## Zero-failure bound on the use failure fraction

**Premises and conventions.** Failure means the first breakdown of an oxide. All oxides fail independently, and breakdown sites are spread uniformly over area. At stress, an oxide of area $A$ has failed by time $t$ with probability

$$F(t)=1-\exp\!\left[-\frac{A}{A_s}\left(\frac{t}{\eta_s}\right)^{b}\right],$$

where $A_s$ is the area of one test capacitor, $\eta_s$ its Weibull scale time and $b>0$ the Weibull slope. At use, the same law holds with $\eta_s$ replaced by $K\eta_s$. The slope $b$ and the acceleration factor $K$ are known; $\eta_s$ is fixed but unknown.

**Statement.** Let $N$ capacitors all survive the stress time $t_s$. For a gate of area $A_u$ operated for time $t_u$, the upper bound on the failure fraction $F_u$ at confidence $C$, with $0<C<1$, is

$$F_u\le B,\qquad B=1-(1-C)^q,\qquad q=\frac{A_u}{N A_s}\left(\frac{t_u}{K t_s}\right)^{b}.$$

Confidence refers to repetitions of the whole test. The procedure reports $B$ if no capacitor fails, and the trivial bound 1 if any capacitor fails. Its reported bound is correct with probability at least $C$, whatever the value of $\eta_s$.

## A model with two test sites and three gate sites

**Definition.** Each site is either intact or broken, and starts intact. Two test capacitors have one site each. The gate has three sites and fails when any of them breaks. Sites break independently, at the rates

$$k_s(t)=\frac{2t}{\tau^2}\quad\text{(stress)},\qquad k_u(t)=\frac{2t}{(K\tau)^2}\quad\text{(use)}.$$

The gate is operated for $t_u=Kt_s/2$. The time $\tau$ is unknown.

**Result.** If both test capacitors survive $t_s$, the bound on the gate failure fraction is

$$F_g\le B_m=1-(1-C)^{3/8}.$$

**Solution.** The probability $p$ that a site is intact obeys $dp/dt=-k(t)\,p$ with $p(0)=1$. Integration gives

$$p_s(t)=e^{-t^2/\tau^2},\qquad p_u(t)=e^{-t^2/(K\tau)^2}.$$

Write $s=p_s(t_s)=e^{-t_s^2/\tau^2}$ for the survival probability of one capacitor. At the end of use, a gate site is intact with probability

$$p_u(Kt_s/2)=e^{-t_s^2/(4\tau^2)}=s^{1/4}.$$

Three independent sites must all be intact, so

$$F_g=1-s^{3/4}.$$

The test has three possible outcomes:

| Failed capacitors | Probability | Reported bound |
|---|---|---|
| 0 | $s^2$ | $B_m$ |
| 1 | $2s(1-s)$ | 1 |
| 2 | $(1-s)^2$ | 1 |

The reported bound is wrong only if no capacitor fails and $F_g>B_m$. The second condition reads

$$1-s^{3/4}>1-(1-C)^{3/8}\quad\Longleftrightarrow\quad s^2<1-C.$$

There are therefore two cases. If $s^2\ge 1-C$, the reported bound is correct for every outcome. If $s^2<1-C$, it is wrong with probability $s^2$, which is less than $1-C$. The probability of a correct bound is at least $C$ in both cases, which proves the result.

**Numbers.** For $C=$ 0.9, the bound is $B_m=$ 0.578. The border between the two cases lies at $s_c=\sqrt{1-C}=$ 0.316, which corresponds to

$$\frac{\tau}{t_s}=\sqrt{\frac{2}{\ln[1/(1-C)]}},$$

or 0.932 in numbers. The table compares this border with two assumed values of $s$, one on each side.

| $s$ | $\tau/t_s$ | $F_g$ | Probability of zero failures | Probability of a correct bound |
|---|---|---|---|---|
| 0.2 (assumed) | 0.788 | 0.701 | 0.0400 | 0.960 |
| 0.316 (border) | 0.932 | 0.578 | 0.100 | 1 |
| 0.6 (assumed) | 1.40 | 0.318 | 0.360 | 1 |

In the first row the true failure fraction exceeds $B_m$, but the test passes with a probability below $1-C$. In the last row the test passes more often, and $B_m$ then lies above the true failure fraction.

The plot below shows the gate failure fraction $F_g$ and the probability $s^2$ of zero failures against $s$, for $t_u=Kt_s/2$ and with the levels $B_m$ and $1-C$ marked for $C=$ 0.9. The two curves cross their respective levels at the same border $s_c$. To its left $F_g$ exceeds $B_m$, but there the probability of zero failures is below $1-C$.

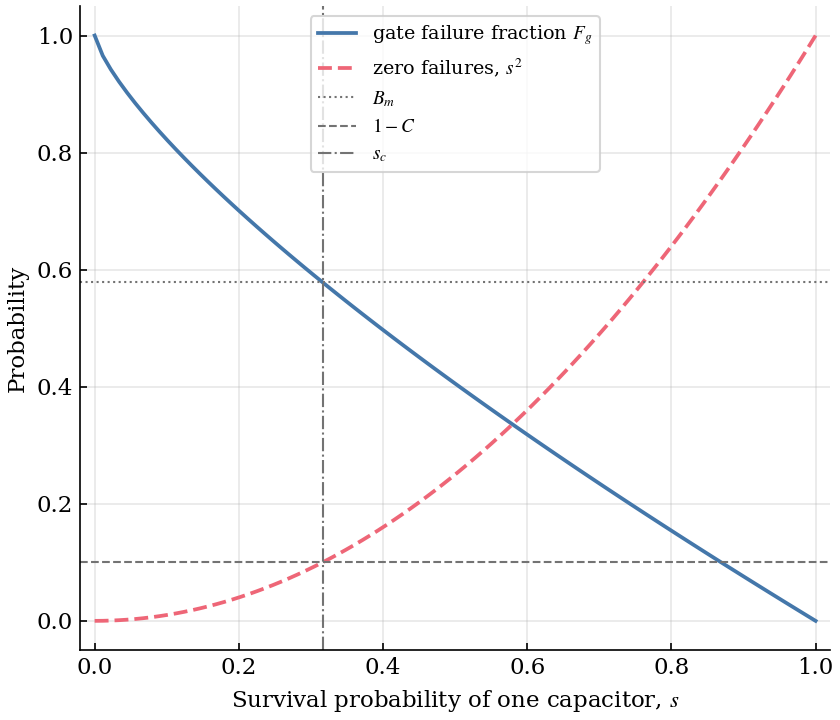

**The bound cannot be lowered.** Suppose that a smaller number $B'<B_m$ were reported after zero failures. Choose $s$ slightly above $s_c$, so that $B'<F_g<B_m$. The report is then wrong whenever both capacitors survive, and this has probability $s^2>1-C$. The confidence would fall below $C$ for this $s$. Thus $B_m$ is the smallest constant that can be reported after zero failures at confidence $C$ when $\tau$ may take any positive value.

## Proof of the general statement

Independence of the $N$ capacitors gives the probability that all survive:

$$P_0=\exp\!\left[-N\left(\frac{t_s}{\eta_s}\right)^b\right].$$

For the gate at use,

$$1-F_u=\exp\!\left[-\frac{A_u}{A_s}\left(\frac{t_u}{K\eta_s}\right)^b\right].$$

The exponent can be rewritten by separating the factor $(t_s/\eta_s)^b$:

$$\frac{A_u}{A_s}\left(\frac{t_u}{K\eta_s}\right)^b
=\frac{A_u}{N A_s}\left(\frac{t_u}{Kt_s}\right)^b N\left(\frac{t_s}{\eta_s}\right)^b
=q\,N\left(\frac{t_s}{\eta_s}\right)^b.$$

The unknown scale time therefore enters both probabilities through the same quantity, and

$$1-F_u=P_0^{\,q}.$$

Since $q>0$, the power $P_0^q$ increases with $P_0$. Hence

$$F_u>B\quad\Longleftrightarrow\quad P_0^q<(1-C)^q\quad\Longleftrightarrow\quad P_0<1-C.$$

Whenever $B$ is too small, the probability of obtaining zero failures is thus less than $1-C$. Any other outcome gives the trivial bound 1, which is correct. The procedure is correct with probability at least $C$ for every $\eta_s$. ∎

## Comparison of the model with the general statement

The model has $N=2$, $A_u/A_s=3$, $b=2$, $\eta_s=\tau$ and $t_u/(Kt_s)=1/2$. Its site-by-site solution agrees with the general expressions term by term:

| Quantity | General statement | Model |
|---|---|---|
| Probability of zero failures | $P_0=e^{-N(t_s/\eta_s)^b}$ | $s^2$ |
| Area factor | $A_u/(NA_s)$ | $3/2$ |
| Time factor | $[t_u/(Kt_s)]^b$ | $1/4$ |
| Exponent | $q$ | $3/8$ |
| Gate survival | $P_0^q$ | $(s^2)^{3/8}=s^{3/4}$ |
| Bound | $1-(1-C)^q$ | $1-(1-C)^{3/8}$ |

The agreement holds for every $s$ between 0 and 1 and needs no expansion in a small failure probability.

## Qualification with 500 small SiON capacitors

Consider a model SiON gate oxide that satisfies the premises. The test uses 500 capacitors of area 10⁻⁶ cm², and all survive 10⁶ s at stress. The gate has area 10⁻⁴ cm² and is to operate for 3 × 10⁸ s. The assumed parameters are $b=$ 1.2 and $K=$ 10⁴. The confidence is again $C=$ 0.9.

1. The total tested area is 5.00 × 10⁻⁴ cm², so the area factor is $A_u/(NA_s)=$ 0.200.
2. The use time, converted to stress and divided by the test time, is $t_u/(Kt_s)=$ 0.0300. Raised to the power $b$, it gives 0.0149.
3. The product of the two factors is $q=$ 0.00298.
4. The bound on the use failure fraction is $B=$ 0.00683.

These values belong to the model oxide with the assumed $b$ and $K$.

**Required number of capacitors.** Let the bound be required not to exceed a target $F^*$, with $0<F^*<1$. Taking logarithms of $(1-C)^q\ge 1-F^*$ and dividing by the negative number $\ln(1-C)$ gives

$$q\le\frac{\ln(1-F^*)}{\ln(1-C)},$$

and therefore

$$N\ge\frac{A_u}{A_s}\left(\frac{t_u}{Kt_s}\right)^b\frac{\ln(1-C)}{\ln(1-F^*)}.$$

For a target of $F^*=$ 0.001, with the other conditions unchanged, the smallest whole number is 3425 capacitors, all of which must survive.

**Longer test or more capacitors.** At fixed $A_s$, $A_u$, $t_u$, $K$ and $b$, the exponent $q$ is proportional to $N^{-1}t_s^{-b}$. Doubling $N$ multiplies $q$ by $1/2$, while doubling $t_s$ multiplies it by $2^{-b}$, here 0.435. For $b>1$, doubling the time lowers the bound more than doubling the number of capacitors.

**Lower limits in place of known parameters.** Suppose that it is known only that $b\ge b_0>0$ and $K\ge K_0>0$, and that $t_u\le K_0t_s$. Then

$$\left(\frac{t_u}{Kt_s}\right)^b\le\left(\frac{t_u}{K_0t_s}\right)^b\le\left(\frac{t_u}{K_0t_s}\right)^{b_0}.$$

The first step uses $K\ge K_0$; the second uses a base no larger than 1. Inserting $b_0$ and $K_0$ in $q$ thus gives a bound at least as large as the one with the true parameters, and the confidence remains at least $C$. With an assumed lower limit $b_0=$ 1 and $K_0$ equal to the value of $K$ above, the bound for the 500 capacitors rises from 0.00683 to 0.0137.